# Coulomb-enhanced recombination of charged Frenkel pairs

## Statement

An interstitial and a vacancy carry fixed charges $q_1$ and $q_2$ of opposite sign. They start at separation $r_0$, diffuse in their mutual unscreened Coulomb field, and recombine when their separation first equals $r_c<r_0$. In an unbounded medium without other sinks, the probability that they ever recombine is

$$
P(r_0)=\frac{1-e^{-l/r_0}}{1-e^{-l/r_c}},\qquad 
l=\frac{|q_1q_2|}{4\pi\varepsilon k_BT}.
$$

Here $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute static permittivity in SI units, $k_B$ is the Boltzmann constant and $T$ is the lattice temperature. The Onsager length $l$ is the separation at which the magnitude of the Coulomb energy equals $k_BT$. For vanishing Coulomb interaction,

$$
\lim_{l\to0}P(r_0)=\frac{r_c}{r_0}.
$$

For every $l>0$ the probability exceeds this neutral value. It depends on neither of the two diffusion coefficients.

## Premises

1. The defects move as overdamped Brownian particles in a homogeneous, isotropic continuum. Their diffusion coefficients $D_1$ and $D_2$ are constant, and $D=D_1+D_2>0$.
2. Each mobility, defined as drift velocity per unit force, obeys the Einstein relation $\mu_i=D_i/(k_BT)$. The random displacements of the two defects are independent.
3. The charges stay fixed until recombination. The medium is a linear dielectric without mobile screening charge, so the interaction energy, with its zero at infinite separation, is
$$
U(r)=\frac{q_1q_2}{4\pi\varepsilon r}=-k_BT\,\frac{l}{r}.
$$
4. No other force acts, and no other defect or surface captures either member of the pair.
5. Contact at $r=r_c$ causes immediate recombination. Escape means that this contact never occurs.

## Proof

### Step 1: Reduction to the relative coordinate

Let $\mathbf x_1$ and $\mathbf x_2$ be the defect positions, and let $\mathbf r=\mathbf x_1-\mathbf x_2$ with $r=|\mathbf r|$. The force on defect 1 is $-\nabla U(r)$, and the force on defect 2 is $+\nabla U(r)$, where the gradient is taken with respect to $\mathbf r$. Premises 1 and 2 give

$$
d\mathbf x_1=-\frac{D_1}{k_BT}\nabla U\,dt+\sqrt{2D_1}\,d\mathbf W_1,
$$

$$
d\mathbf x_2=+\frac{D_2}{k_BT}\nabla U\,dt+\sqrt{2D_2}\,d\mathbf W_2,
$$

with independent standard three-dimensional Wiener processes $\mathbf W_1$ and $\mathbf W_2$. On subtraction the drifts combine to a term proportional to $D_1+D_2$. The variances of the independent noises add, so each Cartesian component of the relative noise has variance $2(D_1+D_2)\,dt$. Hence

$$
d\mathbf r=-\frac{D}{k_BT}\nabla U\,dt+\sqrt{2D}\,d\mathbf W,
$$

where $\mathbf W$ is again a standard Wiener process. The two-body problem has become the diffusion of one point toward an absorbing sphere of radius $r_c$.

### Step 2: The generator

For a smooth function $f(\mathbf r)$, Itô's formula gives the mean rate of change

$$
\mathcal Lf=D\left(\nabla^2 f-\frac{1}{k_BT}\nabla U\cdot\nabla f\right).
$$

For a function of $r$ alone, $\nabla^2f=f''+2f'/r$. Premise 3 gives $U'(r)/(k_BT)=l/r^2$. Therefore

$$
\mathcal Lf=D\left[f''+\left(\frac2r-\frac{l}{r^2}\right)f'\right].
$$

The term $-l/r^2$ is the inward Coulomb drift. The term $2/r$ comes from the three-dimensional geometry. Differentiation of a product shows that the same operator can be written as

$$
\mathcal Lf=\frac{D\,e^{-l/r}}{r^2}\,
\frac{d}{dr}\left(r^2e^{l/r}\frac{df}{dr}\right).
$$

### Step 3: A finite outer sphere

Introduce an outer radius $R>r_0$ and stop the motion at the first time $\tau$ at which $r=r_c$ or $r=R$. We look for a function $u_R$ with

$$
\mathcal Lu_R=0,\qquad u_R(r_c)=1,\qquad u_R(R)=0.
$$

The product form of $\mathcal L$ makes $r^2e^{l/r}u_R'$ a constant, which we call $C$. Thus

$$
u_R'(r)=C\,\frac{e^{-l/r}}{r^2}.
$$

Since $d(e^{-l/r})/dr=(l/r^2)e^{-l/r}$, integration for $l>0$ gives

$$
u_R(r)=A+B\,e^{-l/r},\qquad B=\frac Cl.
$$

The condition at $R$ gives $A=-B\,e^{-l/R}$. The condition at $r_c$ then gives $B=1/(e^{-l/r_c}-e^{-l/R})$. The solution is

$$
u_R(r)=\frac{e^{-l/R}-e^{-l/r}}{e^{-l/R}-e^{-l/r_c}}.
$$

### Step 4: The stopped motion ends

To identify $u_R$ with a probability, we first show that $\tau$ is finite with probability one. Take $g(r)=e^{\lambda r}$ with $\lambda=2l/r_c^2$. For $r_c\le r\le R$,

$$
\mathcal Lg=D\lambda e^{\lambda r}
\left(\lambda+\frac2r-\frac{l}{r^2}\right)
\ge D\lambda e^{\lambda r_c}\frac{l}{r_c^2}\equiv c>0.
$$

The inequality holds because $2/r>0$, $l/r^2\le l/r_c^2$ and $e^{\lambda r}\ge e^{\lambda r_c}$. The gradient of $g$ is bounded between the two spheres, so the noise term in Itô's formula has zero mean. Let $t\wedge\tau$ denote the smaller of $t$ and $\tau$. Then

$$
c\,\mathbb E[t\wedge\tau]
\le \mathbb E[g(r_{t\wedge\tau})]-g(r_0)
\le e^{\lambda R}.
$$

Letting $t\to\infty$ gives $\mathbb E[\tau]\le e^{\lambda R}/c$ by monotone convergence. The mean exit time is finite, and so $\tau$ is finite with probability one.

### Step 5: The solution is the hitting probability

Apply Itô's formula to $u_R$ up to time $t\wedge\tau$. The drift term vanishes because $\mathcal Lu_R=0$. The noise term has zero mean because the gradient of $u_R$ is bounded between the spheres. Consequently

$$
u_R(r_0)=\mathbb E[u_R(r_{t\wedge\tau})].
$$

As $t\to\infty$, step 4 ensures that $r_{t\wedge\tau}$ tends to $r_\tau$, which is either $r_c$ or $R$. The function $u_R$ lies between 0 and 1, so bounded convergence permits the limit inside the expectation:

$$
u_R(r_0)=1\cdot\Pr(r_\tau=r_c)+0\cdot\Pr(r_\tau=R).
$$

Thus $u_R(r_0)$ is the probability of reaching $r_c$ before $R$.

### Step 6: Removal of the outer sphere

Let $A_R$ be the event that the path reaches $r_c$ before $R$. If $R$ increases, $A_R$ can gain paths but cannot lose any. A continuous path that reaches $r_c$ at a finite time has a finite largest separation up to that time, so it belongs to $A_R$ for all sufficiently large $R$. The union of these events is therefore recombination at some finite time. Continuity of probability for increasing events gives

$$
P(r_0)=\lim_{R\to\infty}u_R(r_0)
=\frac{1-e^{-l/r_0}}{1-e^{-l/r_c}}.
$$

This proves the stated formula for $l>0$.

### Step 7: The neutral pair

As $l\to0$, $1-e^{-l/r}=l/r+O(l^2)$. The common factor $l$ cancels between numerator and denominator, and the limit is $r_c/r_0$.

This limit is also the probability for a pair with $l=0$ from the start. In that case the solution between the spheres is

$$
u_R(r)=\frac{1/r-1/R}{1/r_c-1/R}.
$$

The exit time is again finite on average, because $g=r^2$ gives $\mathcal Lg=6D>0$. Steps 5 and 6 then apply unchanged and give $P(r_0)=r_c/r_0$. ∎

## Consequences

### Enhancement over the neutral pair

Define

$$
h(x)=\frac{1-e^{-x}}{x}=\int_0^1e^{-xs}\,ds .
$$

The integral shows that $h$ decreases strictly with $x$. The ratio of the charged to the neutral probability is

$$
\frac{P(r_0)}{r_c/r_0}=\frac{h(l/r_0)}{h(l/r_c)}>1,
$$

because $l/r_0<l/r_c$. With $h(x)=1-x/2+O(x^2)$, the leading correction for a weak interaction is

$$
\frac{P(r_0)}{r_c/r_0}
=1+\frac l2\left(\frac1{r_c}-\frac1{r_0}\right)+O(l^2).
$$

### Dependence on temperature

Differentiation at fixed $r_0$ and $r_c$ gives

$$
\frac{\partial\ln P}{\partial l}
=\frac1l\left[\frac{l/r_0}{e^{l/r_0}-1}-\frac{l/r_c}{e^{l/r_c}-1}\right].
$$

The function $x/(e^x-1)$ is the reciprocal of $\int_0^1e^{xs}\,ds$ and therefore decreases with $x$. The bracket is positive, so $P$ increases with $l$. If the charges, $\varepsilon$, $r_0$ and $r_c$ are held fixed, cooling raises $l$ and hence raises the eventual recombination probability. This statement concerns the final outcome and not the time needed to reach it.

### Separation for even odds

Setting $P(r_{1/2})=1/2$ gives $e^{-l/r_{1/2}}=(1+e^{-l/r_c})/2$, and hence

$$
r_{1/2}=\frac{l}{\ln\!\left[2/(1+e^{-l/r_c})\right]}.
$$

Pairs created closer than $r_{1/2}$ are more likely to recombine than to escape, since $P$ decreases with $r_0$. For a neutral pair, $r_c/r_{1/2}=1/2$ gives $r_{1/2}=2r_c$.

### Effective capture radius

The same function fixes the stationary capture of partners that arrive from far away. Let their density $n(r)$ in the relative coordinate obey the diffusion of step 1, with $n(r_c)=0$ and $n\to n_\infty$ at large $r$. The total inward current through a sphere of radius $r$ is

$$
J=4\pi r^2D\left(n'+\frac{l}{r^2}n\right).
$$

Write $n=n_\infty e^{l/r}v$. The terms containing $v$ without a derivative cancel, which leaves $J=4\pi Dn_\infty r^2e^{l/r}v'$. A stationary density requires $J$ to be independent of $r$, which is the equation $\mathcal Lv=0$. The boundary conditions $v(r_c)=0$ and $v(\infty)=1$ give $v=1-P(r)$. Inserting its derivative yields

$$
J=4\pi Dr_{\mathrm{eff}}n_\infty,\qquad
r_{\mathrm{eff}}=\frac{l}{1-e^{-l/r_c}}.
$$

For $l\to0$ this radius becomes $r_c$. For a pair created far apart, $r_0P(r_0)\to r_{\mathrm{eff}}$ as $r_0\to\infty$. The effective radius thus describes both the capture of distant partners and the recombination of widely separated pairs.

### Surviving damage

If $N$ isolated pairs are created at the same separation $r_0$, the mean number that escapes recombination is

$$
N_{\mathrm{surv}}=N\,[1-P(r_0)]
=N\,\frac{e^{-l/r_0}-e^{-l/r_c}}{1-e^{-l/r_c}}.
$$

## Numerical illustration: a singly charged pair in semi-insulating GaAs

Take $T=$ 200 K and charges $+e$ and $-e$, where $e$ is the elementary charge. The semi-insulating crystal is modelled by premise 3 as a dielectric without screening carriers. The compiled static dielectric constant is $\varepsilon_r=$ 12.87 at 300 K (Rakita, 2019), and the model assumes the same value at 200 K. The recombination radius $r_c=$ 0.5 nm and the initial separation $r_0=$ 3 nm are assumed model parameters.

The Onsager length is

$$
l=\frac{e^2}{4\pi\varepsilon_r\varepsilon_0k_BT},
$$

which evaluates to 6.49 nm. The two exponentials in the probability are

- $e^{-l/r_0}=$ 0.115,
- $e^{-l/r_c}=$ 2.30 × 10⁻⁶.

Their insertion gives $P=$ 0.885. The comparison below uses the same $r_0$ and $r_c$ for a neutral pair.

| Quantity | Charged pair | Neutral pair |
|---|---:|---:|
| Recombination probability | 0.885 | 0.167 |
| Surviving fraction | 0.115 | 0.833 |
| Even-odds separation $r_{1/2}$ (nm) | 9.37 | 1 |
| Effective capture radius (nm) | 6.49 | 0.5 |

In this model the Coulomb attraction multiplies the recombination probability by 5.31 and divides the mean number of surviving pairs by 7.25.

The recombination probability of the charged pair stays above that of the neutral pair at every separation beyond contact, and it falls to one half only at 9.37 nm instead of 1 nm. Plotted is $P$ against the initial separation $r_0$ for both pairs, with $r_c=$ 0.5 nm held fixed and, for the charged pair, $T=$ 200 K and $\varepsilon_r=$ 12.87.

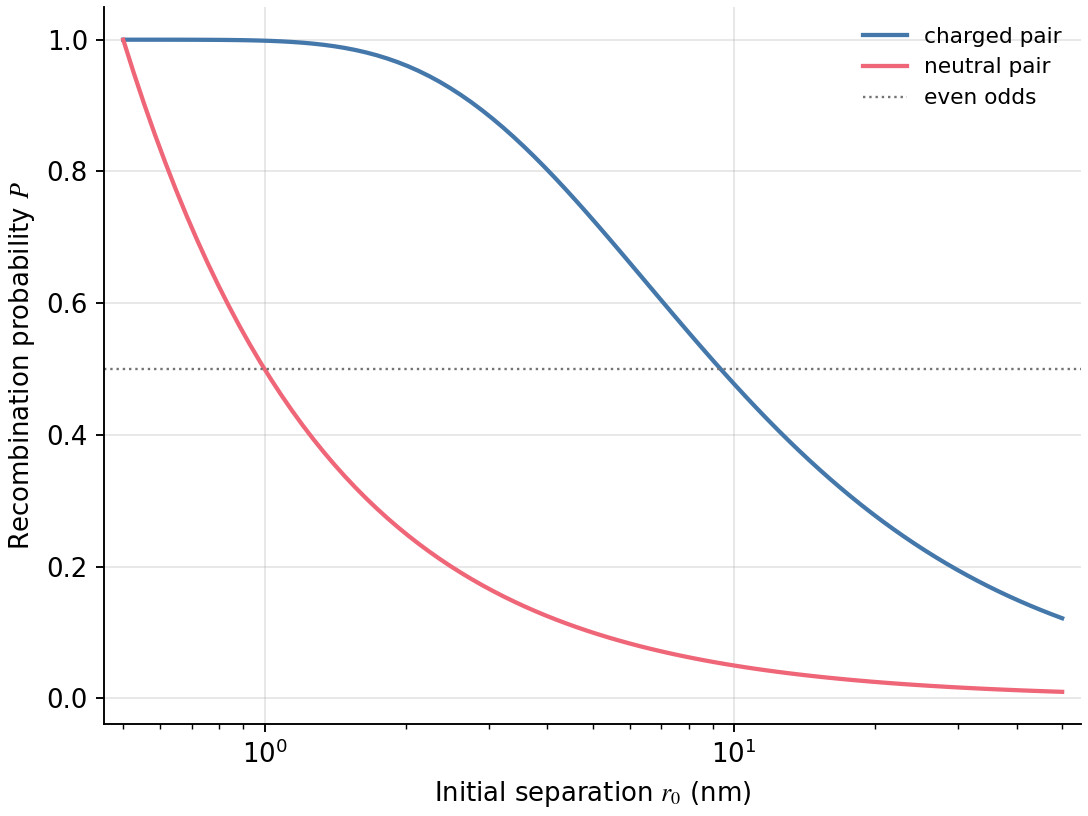

